**Premises.** A model of boron nitride growth from borazine on copper:

- Borazine supplies growth units at rate $F$ per site. Each covers one site, stays on the copper, and adds to the deposited coverage $u=Ft$. There is no desorption.
- The unit density $n$ (per site) is uniform between islands. Edge attachment, with rate $k$, limits capture. Let $\phi=F/k$.
- The $N$ islands per site are compact and equal, with $u/N$ units and $b\sqrt{u/N}$ edge sites each.
- Critical clusters of $i\ge 1$ units are in equilibrium with single units and grow by the same attachment step, so islands form at rate $gk\,n^{i+1}$. Units used in nucleation are left out of the balance.

**Steady balance.** Supply equals capture, $F=kb\,n\sqrt{uN}$, so

$$n=\frac{\phi}{b\sqrt{uN}},\qquad \frac{dN}{du}=\frac{g}{\phi}\,n^{i+1}=\frac{g\,\phi^{i}}{b^{i+1}}\,(uN)^{-(i+1)/2}.$$

**Where the assumption enters.** Hold the edge factor $u$ at its final value $\theta$ throughout nucleation. With $N(0)=0$, integration gives

$$N_f=\left[\frac{i+3}{2}\,\frac{g\,\phi^{i}}{b^{i+1}}\,\theta^{(1-i)/2}\right]^{2/(i+3)}\propto\left(\frac Fk\right)^{2i/(i+3)}.$$

**Dropping it.** Let the edge grow with $u$. The integral of $u^{-(i+1)/2}$ diverges at $u\to0$ for $i\ge1$, so the start of the steady balance matters. Close the model in two stages:

1. For $u<\theta_s$ there is no capture: $n=u$ and $N_s=g\,\theta_s^{i+2}/[(i+2)\phi]$.
2. For $u>\theta_s$ the steady balance holds.

Continuity of $n$ at $\theta_s$ gives

$$\theta_s=\left[\frac{(i+2)\,\phi^3}{g\,b^2}\right]^{1/(i+5)}.$$

Integrate stage 2 from $N_s$, and set $x=\theta_s/\theta<1$:

$$\frac{N}{N_f}=B^{2/(i+3)},\qquad B=\frac{2\,x^{(1-i)/2}}{(i+2)(i+3)}+\int_x^1 y^{-(i+1)/2}\,dy .$$

The integral is $\ln(1/x)$ for $i=1$ and $\frac{2}{i-1}\left(x^{(1-i)/2}-1\right)$ for $i>1$.

**Effect on the exponent.** Since $x\propto\phi^{3/(i+5)}$ at fixed $\theta$,

$$\alpha=\frac{d\ln N}{d\ln\phi}=\frac{2i}{i+3}-\frac{6(i+1)}{(i+2)(i+3)^2}\,\frac{x^{(1-i)/2}}{B}.$$

As $\phi\to0$:

- $i=1$: $B$ grows logarithmically and $\alpha\to1/2$. The power survives, with a logarithmic factor in $N$.
- $i>1$: $\alpha\to(2i+1)/(i+5)$, below $2i/(i+3)$. Early nucleation changes the power itself.

**Size in the setting.** Assumed model parameters: $F=$ 10⁻³ s⁻¹, $k=$ 10⁵ s⁻¹, $b=$ 4, and $g=$ 4 for both critical sizes. The final coverage is $\theta=$ 0.1.

| $i$ | $\theta_s$ | $N_f$ per site | $N/N_f$ | frozen-edge exponent | $\alpha$ |
|---|---|---|---|---|---|
| 1 | 6.00 × 10⁻⁵ | 7.07 × 10⁻⁵ | 2.75 | 1/2 | 0.467 |
| 2 | 2.51 × 10⁻⁴ | 3.00 × 10⁻⁷ | 4.37 | 4/5 | 0.710 |

In this model the frozen edge underestimates the island density by a factor of 2.75 for $i=1$ and 4.37 for $i=2$. Early islands form while the total edge is short and $n$ is high; the frozen edge misses them.

The exponent $\alpha$ with a growing edge is compared with its frozen-edge value for both critical sizes, as a function of $F$ at fixed $k=$ 10⁵ s⁻¹, $b=$ 4, $g=$ 4 and $\theta=$ 0.1. Toward low $F$, the curve for $i=1$ climbs slowly toward the frozen-edge value 1/2, while the curve for $i=2$ levels off near 5/7 and stays clearly below 4/5.

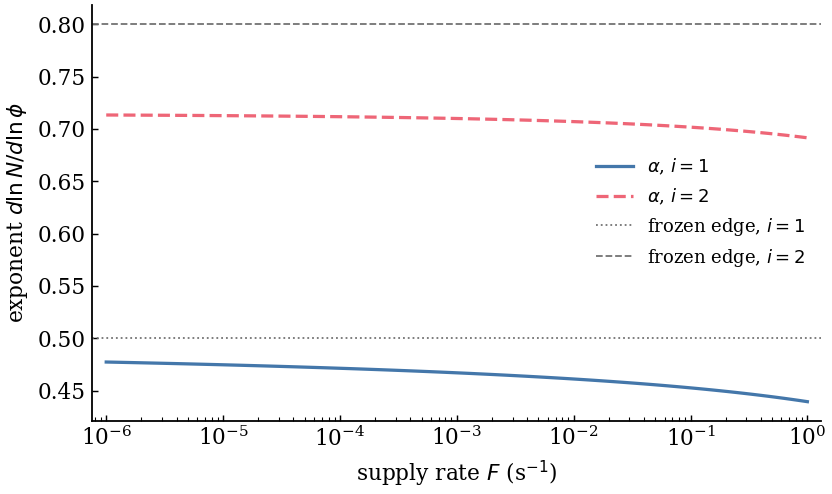

